\section*{The $\hbar^2$ limit of VPT2 semiclassical transition-state theory}

\subsection*{1. Conventions}

A particle of mass $m$ moves on a line in an analytic potential $V(q)$. The potential tends exponentially to $0$ as $q\to-\infty$ (reactants) and to $A\le 0$ as $q\to+\infty$ (products). It has one stationary point, a maximum of height $V_1>0$ at $q^\ddagger$. With $\xi=q-q^\ddagger$,
\begin{equation}
V=V_1-\tfrac12 mw^2\xi^2+\tfrac16 f_3\xi^3+\tfrac1{24}f_4\xi^4+\dots,\qquad w>0 .
\label{taylor}
\end{equation}
Let $P(E)$ be the transmission probability and $\beta=1/k_BT$. The thermal flux is proportional to $\int e^{-\beta E}P\,dE$, and the classical $P$ is a unit step at $V_1$. The ratio of the quantum to the classical flux is
\begin{equation}
\kappa=\beta\int_0^\infty e^{-\beta(E-V_1)}P(E)\,dE .
\label{kappa}
\end{equation}
Expansions below are in powers of $\hbar$ at fixed $m$, $V(q)$ and $\beta$.

\subsection*{2. The general statement}

\paragraph{Levels of a well.}
Take first a well of frequency $\Omega$ with the same $f_3$ and $f_4$. Write $\xi=\ell(b+b^\dagger)$, with ladder operators $b,b^\dagger$ and $\ell^2=\hbar/2m\Omega$, and put $N=n+\frac12$. The ladder algebra gives
\begin{equation}
\langle n|(b+b^\dagger)^4|n\rangle=6N^2+\tfrac32,\qquad
\sum_{k\ne n}\frac{|\langle k|(b+b^\dagger)^3|n\rangle|^2}{n-k}=-30N^2-\tfrac72 .
\end{equation}
Second-order vibrational perturbation theory (VPT2) takes the quartic term to first order and the cubic term to second order. Measured from the stationary point,
\begin{equation}
E_n=\hbar\Omega N+\frac{f_4\ell^4}{24}\Bigl(6N^2+\tfrac32\Bigr)
-\frac{f_3^2\ell^6}{36\,\hbar\Omega}\Bigl(30N^2+\tfrac72\Bigr).
\end{equation}
Both anharmonic terms are of order $\hbar^2$, and each contains a part independent of $N$.

\paragraph{Continuation to the barrier.}
Semiclassical transition-state theory (SCTST) substitutes $\Omega=iw$ and $N=i\theta/\pi$, which gives
\begin{equation}
E(\theta)=V_1+G_0-\hbar w\,\frac{\theta}{\pi}-x\,\frac{\theta^2}{\pi^2},
\label{Etheta}
\end{equation}
\begin{equation}
x=-\frac{\hbar^2}{16m^2w^2}\Bigl[f_4+\frac{5f_3^2}{3mw^2}\Bigr],\qquad
G_0=-\frac{\hbar^2}{64m^2w^2}\Bigl[f_4+\frac{7f_3^2}{9mw^2}\Bigr],
\label{xG}
\end{equation}
and assigns to the energy $E(\theta)$ the transmission probability
\begin{equation}
P=\frac{1}{1+e^{2\theta}} .
\label{fermi}
\end{equation}

We use the quantum normal-form theorem for a nondegenerate barrier top, under the premises of Section 1. It states that the quantum $P$ has the form \eqref{fermi} in a fixed energy window about $V_1$, up to terms smaller than any power of $\hbar$. The function $E(\theta)$ is the continued perturbation series of the well, an asymptotic series in $\hbar\theta$ and $\hbar^2$, and \eqref{Etheta} is that series through order $\hbar^2$. Outside the window, $P$ differs from $0$ or $1$ by terms smaller than any power of $\hbar$.

\paragraph{Thermal average.}
Integrate \eqref{kappa} by parts and use $-dP/d\theta=\frac12\,\mathrm{sech}^2\theta$:
\begin{equation}
\kappa\sim\bigl\langle e^{-\beta[E(\theta)-V_1]}\bigr\rangle,\qquad
\langle g\rangle=\int_{-\infty}^{\infty}\tfrac12\,\mathrm{sech}^2\theta\;g(\theta)\,d\theta .
\label{average}
\end{equation}
The sign $\sim$ means that the exponential is expanded in $\hbar$ and averaged term by term. The limits can be sent to infinity because the edges of the window lie at $|\theta|$ of order $1/\hbar$, where the weight is exponentially small. The weight is even and normalised, and
\begin{equation}
\langle\theta^2\rangle=4\int_0^\infty\frac{\theta\,d\theta}{1+e^{2\theta}}=\frac{\pi^2}{12}.
\end{equation}
From \eqref{Etheta},
\begin{equation}
e^{-\beta(E-V_1)}=1+\beta\hbar w\frac{\theta}{\pi}
+\Bigl[\tfrac12(\beta\hbar w)^2+\beta x\Bigr]\frac{\theta^2}{\pi^2}-\beta G_0+O(\hbar^3).
\end{equation}
In a series in $\hbar\theta$ and $\hbar^2$, a term odd in $\hbar$ is odd in $\theta$ and averages to zero. Hence
\begin{equation}
\kappa=1+\frac{(\beta\hbar w)^2}{24}+\beta\Bigl(\frac{x}{12}-G_0\Bigr)+O(\hbar^4).
\label{kxG}
\end{equation}
Insert \eqref{xG}. The coefficients of $f_4$ combine as $\frac1{64}-\frac1{192}=\frac1{96}$, and those of $f_3^2/mw^2$ as $\frac7{576}-\frac5{576}=\frac1{288}$:
\begin{equation}
\boxed{\;\kappa=1+\frac{(\beta\hbar w)^2}{24}
+\frac{\beta\hbar^2}{96m^2w^2}\Bigl[f_4+\frac{f_3^2}{3mw^2}\Bigr]+O(\hbar^4)\;}
\label{main}
\end{equation}
The second term is the Wigner term, and we call the third the anharmonic term. Orders of perturbation theory beyond VPT2 enter $E(\theta)$ at $\hbar^3$ and $\kappa$ at $\hbar^4$. By the theorem, \eqref{main} is therefore the exact leading quantum correction in one dimension.

If $G_0$ is dropped from \eqref{Etheta}, the same steps give
\begin{equation}
\kappa_{0}=1+\frac{(\beta\hbar w)^2}{24}
-\frac{\beta\hbar^2}{192m^2w^2}\Bigl[f_4+\frac{5f_3^2}{3mw^2}\Bigr]+O(\hbar^4).
\label{noG}
\end{equation}
This differs from \eqref{main} by $\beta G_0$, which is itself of order $\hbar^2$. The two agree at that order if and only if $f_4=-7f_3^2/9mw^2$.

\subsection*{3. The model: an asymmetric Eckart barrier}

Three parameters are the fewest with which $w$, $f_3$ and $f_4$ can vary independently. Take a length $a$, a forward height $V_1$ and a reverse height $V_2\ge V_1$:
\begin{equation}
V=Au+Bu(1-u),\qquad u=\frac{1}{1+e^{-q/a}},
\label{eckart}
\end{equation}
with $A=V_1-V_2$ and $B=(\sqrt{V_1}+\sqrt{V_2})^2$. Define an asymmetry $d$ and a quantum energy scale $\varepsilon$:
\begin{equation}
d=\frac{\sqrt{V_2}-\sqrt{V_1}}{\sqrt{V_2}+\sqrt{V_1}},\qquad
\varepsilon=\frac{\hbar^2}{8ma^2}.
\end{equation}
Then $0\le d<1$, $A=-Bd$ and $V_1=B(1-d)^2/4$. Completing the square gives $V=V_1-B(u-u^\ddagger)^2$ with $u^\ddagger=(1-d)/2$. Repeated use of $a\,du/dq=u(1-u)$ gives the derivatives at the top:
\begin{equation}
mw^2=\frac{B(1-d^2)^2}{8a^2},\qquad
f_3=-\frac{3d\,mw^2}{a},\qquad
f_4=\frac{(2-9d^2)\,mw^2}{a^2}.
\label{derivs}
\end{equation}
With these, \eqref{xG} becomes
\begin{equation}
\hbar w=(1-d^2)\sqrt{B\varepsilon},\qquad
x=-(1+3d^2)\,\varepsilon,\qquad
G_0=-\tfrac14(1-d^2)\,\varepsilon .
\label{vpt}
\end{equation}
These are the VPT2 constants of the model. Sections 4 and 5 obtain them again from the Schr\"odinger equation, without perturbation theory for a well and without the normal-form theorem.

\subsection*{4. Transmission in closed form}

Assume $\varepsilon<B$ and, for $E>0$, put
\begin{equation}
\alpha_1=\frac12\sqrt{\frac{E}{\varepsilon}},\qquad
\alpha_2=\frac12\sqrt{\frac{E-A}{\varepsilon}},\qquad
\delta=\frac12\sqrt{\frac{B-\varepsilon}{\varepsilon}} .
\end{equation}
The asymptotic wave numbers are $\alpha_1/a$ on the left and $\alpha_2/a$ on the right. With $D=u(1-u)\,d/du$, the Schr\"odinger equation is
\begin{equation}
D^2\psi+\Bigl[\alpha_1^2(1-u)+\alpha_2^2u-\bigl(\delta^2+\tfrac14\bigr)u(1-u)\Bigr]\psi=0 .
\end{equation}
The substitution $\psi=u^{i\alpha_1}(1-u)^{-i\alpha_2}F(u)$ turns it into the hypergeometric equation
\begin{equation}
u(1-u)F''+\bigl[1+2i\alpha_1-(\mu_++\mu_-+1)u\bigr]F'-\mu_+\mu_-F=0,
\end{equation}
where $\mu_\pm=\frac12+i(\alpha_1-\alpha_2\pm\delta)$. The solution that is an outgoing wave of unit amplitude on the right has $F={}_2F_1(\mu_+,\mu_-;1-2i\alpha_2;1-u)$. Gauss's connection formula at $u\to0$ gives the amplitude of the incident wave $e^{i\alpha_1q/a}$:
\begin{equation}
C=\frac{\Gamma(1-2i\alpha_2)\,\Gamma(-2i\alpha_1)}
{\Gamma\bigl(\frac12-i(\alpha_1+\alpha_2+\delta)\bigr)\,\Gamma\bigl(\frac12-i(\alpha_1+\alpha_2-\delta)\bigr)} .
\end{equation}
The flux ratio is $P=\alpha_2/(\alpha_1|C|^2)$. For real $y$, $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$ and $|\Gamma(\frac12+iy)|^2=\pi/\cosh\pi y$, so
\begin{equation}
P=\frac{1}{1+e^{2\theta}}\cdot
\frac{(1-e^{-4\pi\alpha_1})(1-e^{-4\pi\alpha_2})}{1+e^{-2\pi(\delta+\alpha_1+\alpha_2)}},
\label{Pq}
\end{equation}
where now
\begin{equation}
\theta=\pi(\delta-\alpha_1-\alpha_2)
=\frac{\pi}{2\sqrt\varepsilon}\Bigl[\sqrt{B-\varepsilon}-\sqrt E-\sqrt{E-A}\Bigr].
\label{thetaq}
\end{equation}

\subsection*{5. The limit of small $\hbar$}

For $E\ge V_1/2$, the numbers $\alpha_1$, $\alpha_2$ and $\delta$ grow as $1/\hbar$, so the second factor of \eqref{Pq} is $1+O(e^{-c/\hbar})$ with some $c>0$. For $E<V_1/2$, $\theta$ is positive and grows as $1/\hbar$, so the first factor is $O(e^{-c/\hbar})$, while the second lies between $0$ and $1$. Thus $P$ equals \eqref{fermi} up to an exponentially small term, uniformly in $E$, and \eqref{average} holds with the $\theta$ of \eqref{thetaq}.

To invert \eqref{thetaq}, put $r=\sqrt E+\sqrt{E-A}$. Then $\sqrt E-\sqrt{E-A}=A/r$, and
\begin{equation}
E=\frac14\Bigl(r+\frac Ar\Bigr)^2,\qquad
r=\sqrt{B-\varepsilon}-2\sqrt\varepsilon\,\frac{\theta}{\pi}.
\label{Er}
\end{equation}
At $r=\sqrt B$,
\begin{equation}
E=V_1,\qquad \frac{dE}{dr}=\tfrac12(1-d^2)\sqrt B,\qquad
\frac{d^2E}{dr^2}=\tfrac12(1+3d^2).
\end{equation}
Since $r-\sqrt B=-2\sqrt\varepsilon\,\theta/\pi-\varepsilon/(2\sqrt B)+O(\varepsilon^2)$, Taylor's formula gives
\begin{equation}
E=V_1-\tfrac14(1-d^2)\varepsilon-(1-d^2)\sqrt{B\varepsilon}\,\frac\theta\pi
+(1+3d^2)\,\varepsilon\,\frac{\theta^2}{\pi^2}+O(\hbar^3).
\label{Eexp}
\end{equation}
This is \eqref{Etheta} with the constants \eqref{vpt}, term by term and including $G_0$. Equation \eqref{Er} is unchanged when $\sqrt\varepsilon$ and $\theta$ both change sign, so the odd orders in $\hbar$ again average to zero. The quantum result for the model is
\begin{equation}
\kappa=1+\frac{\beta^2B\varepsilon\,(1-d^2)^2}{24}+\frac{\beta\varepsilon\,(1-3d^2)}{6}+O(\hbar^4).
\label{kE}
\end{equation}

\paragraph{Comparison with the general statement.}
By \eqref{derivs}, $f_4+f_3^2/3mw^2=2(1-3d^2)mw^2/a^2$. Hence \eqref{kE} coincides with \eqref{main} for every $V_1$, $V_2$ and $a$ allowed in Section 3.

The model also fixes the two anharmonic coefficients separately. Suppose that the anharmonic term has the form $\beta\hbar^2(c_4f_4/m^2w^2+c_3f_3^2/m^3w^4)$ with pure numbers $c_4$ and $c_3$. Matching it to \eqref{kE} requires
\begin{equation}
c_4(2-9d^2)+9c_3d^2=\frac{1-3d^2}{48}
\end{equation}
for all $d$. The symmetric barrier gives $c_4=\frac1{96}$, and the coefficient of $d^2$ then gives $c_3=\frac1{288}$.

\paragraph{Origin of $G_0$.}
For $0<E<V_1$, the WKB barrier integral between the turning points $u_\pm$ is
\begin{equation}
\frac1\hbar\int\sqrt{2m(V-E)}\,dq
=\frac{1}{2\sqrt\varepsilon}\int_{u_-}^{u_+}\frac{\sqrt{V-E}}{u(1-u)}\,du
=\frac{\pi}{2\sqrt\varepsilon}\Bigl[\sqrt B-\sqrt E-\sqrt{E-A}\Bigr].
\end{equation}
This is \eqref{thetaq} with $B$ in place of $B-\varepsilon$. That replacement removes the term $-\frac14(1-d^2)\varepsilon$ from \eqref{Eexp} and leaves the other terms shown unchanged. The WKB integral, continued above the barrier and inserted in \eqref{fermi}, therefore yields \eqref{noG}. Since $d<1$, $G_0$ is nonzero for every Eckart barrier, and \eqref{kE} is recovered only if $G_0$ is kept.

\paragraph{Sign and size of the anharmonic term.}
The term is positive for $d^2<\frac13$, that is for $V_2/V_1<7+4\sqrt3$, and negative for $d^2>\frac13$. Without $G_0$ it becomes $-\beta\varepsilon(1+3d^2)/12$, which is negative for every $d$. The ratio of the anharmonic term to the Wigner term in \eqref{kE} is
\begin{equation}
\rho=\frac{4(1-3d^2)}{(1-d^2)^2}\,\frac{k_BT}{B}.
\label{ratio}
\end{equation}
It contains neither $\hbar$ nor $m$, so increasing the mass does not reduce the anharmonic share of the leading correction.

A gap of $-G_0/\varepsilon=\frac14(1-d^2)$, widest for the symmetric barrier and closing only as $d\to1$, separates the two curves in the figure. They show the anharmonic term in units of $\beta\varepsilon$, in which it depends on $d$ alone: $(1-3d^2)/6$ for the quantum result and for SCTST with $G_0$, and $-(1+3d^2)/12$ without $G_0$. To the left of $d^2=\frac13$, where the upper curve crosses zero, dropping $G_0$ gives the wrong sign; this range includes the barrier with $V_2/V_1=4$ used in Section 6.

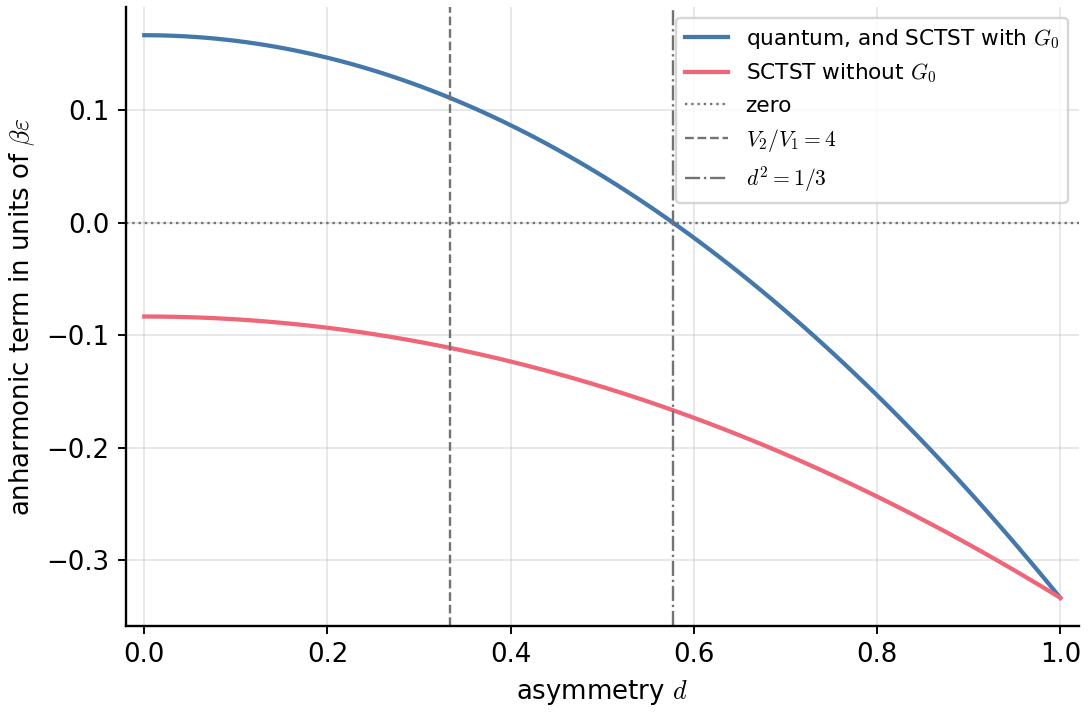

\subsection*{6. Numbers}

Take \eqref{eckart} as a model of a hydrogen transfer in a process gas, a step of the kind $\mathrm{OH+H_2\to H_2O+H}$. The parameters are assumed: $m=1$~amu, $a=0.2$~\AA, $V_1=0.25$~eV and $V_2=1$~eV. All results below are those of the model.

Here $d=\frac13$, $B=9V_1$ and $\varepsilon=13.06$~meV. Equation \eqref{derivs} gives $\hbar w=152.4$~meV, $f_3=-27.8$~eV/\AA$^3$ and $f_4=139$~eV/\AA$^4$. From \eqref{xG},
\begin{equation}
x=-\tfrac43\varepsilon=-17.4\ \mathrm{meV},\qquad
G_0=-\tfrac29\varepsilon=-2.90\ \mathrm{meV}.
\end{equation}
The anharmonic term is $+\beta\varepsilon/9$ with $G_0$ and $-\beta\varepsilon/9$ without it. For this asymmetry, dropping $G_0$ reverses its sign. At $T=1000$~K the Wigner term is 0.1303 and the anharmonic term is 0.0168, so that $\rho=3k_BT/8V_1=0.129$.

Three values of $\kappa$ follow by quadrature of \eqref{kappa}. The quantum value $\kappa_{\rm Q}$ uses \eqref{Pq}. The SCTST value $\kappa_{\rm SC}$ uses \eqref{fermi} with the root of \eqref{Etheta} that vanishes at $E=V_1+G_0$:
\begin{equation}
\theta=\frac{2\pi\Delta}{\hbar w+\sqrt{(\hbar w)^2+4x\Delta}},\qquad \Delta=V_1+G_0-E .
\end{equation}
The value $\kappa_0$ uses the same root with $G_0$ set to zero. In both cases the root is real for all $E\ge0$, because $x<0$, $\Delta\le V_1$ and $(\hbar w)^2/4|x|=V_1(1+d)^2/(1+3d^2)\ge V_1$. In the table, the column ``Wigner'' is $1+(\beta\hbar w)^2/24$, and the next column is \eqref{main} without its remainder.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & Wigner & through $\hbar^2$ & $\kappa_{\rm Q}$ & $\kappa_{\rm SC}$ & $\kappa_0$\\
\hline
500 & 1.5212 & 1.5549 & 1.7143 & 1.7313 & 1.6186\\
1000 & 1.1303 & 1.1471 & 1.1525 & 1.1548 & 1.1165\\
2000 & 1.0326 & 1.0410 & 1.0408 & 1.0413 & 1.0239\\
\hline
\end{tabular}
\end{center}

At each of the three temperatures, $\kappa_{\rm SC}$ lies closer to $\kappa_{\rm Q}$ than $\kappa_0$ does.

To isolate the $\hbar^2$ term, replace $\hbar$ by $\lambda\hbar$, which is equivalent to replacing $m$ by $m/\lambda^2$, and form
\begin{equation}
R(\lambda)=\frac{\kappa(\lambda)-1}{\lambda^2}=R(0)+O(\lambda^2).
\end{equation}
The next table is for $T=1000$~K. Its last row comes from the closed forms \eqref{kE}, \eqref{main} and \eqref{noG}, in that order.

\begin{center}
\begin{tabular}{cccc}
\hline
$\lambda$ & $R_{\rm Q}$ & $R_{\rm SC}$ & $R_0$\\
\hline
$1$ & 0.15252 & 0.15476 & 0.11651\\
$1/2$ & 0.14858 & 0.14906 & 0.11426\\
$1/4$ & 0.14751 & 0.14763 & 0.11367\\
$1/8$ & 0.14724 & 0.14727 & 0.11351\\
$0$ & 0.14715 & 0.14715 & 0.11346\\
\hline
\end{tabular}
\end{center}

The combination $[4R(\frac18)-R(\frac14)]/3$ removes the $\lambda^2$ term. For the three columns it gives 0.14715, 0.14715 and 0.11346, in agreement with the last row. The quantum result and SCTST with $G_0$ have the same limit. SCTST without $G_0$ has a limit displaced from it by $\beta G_0=-0.03369$.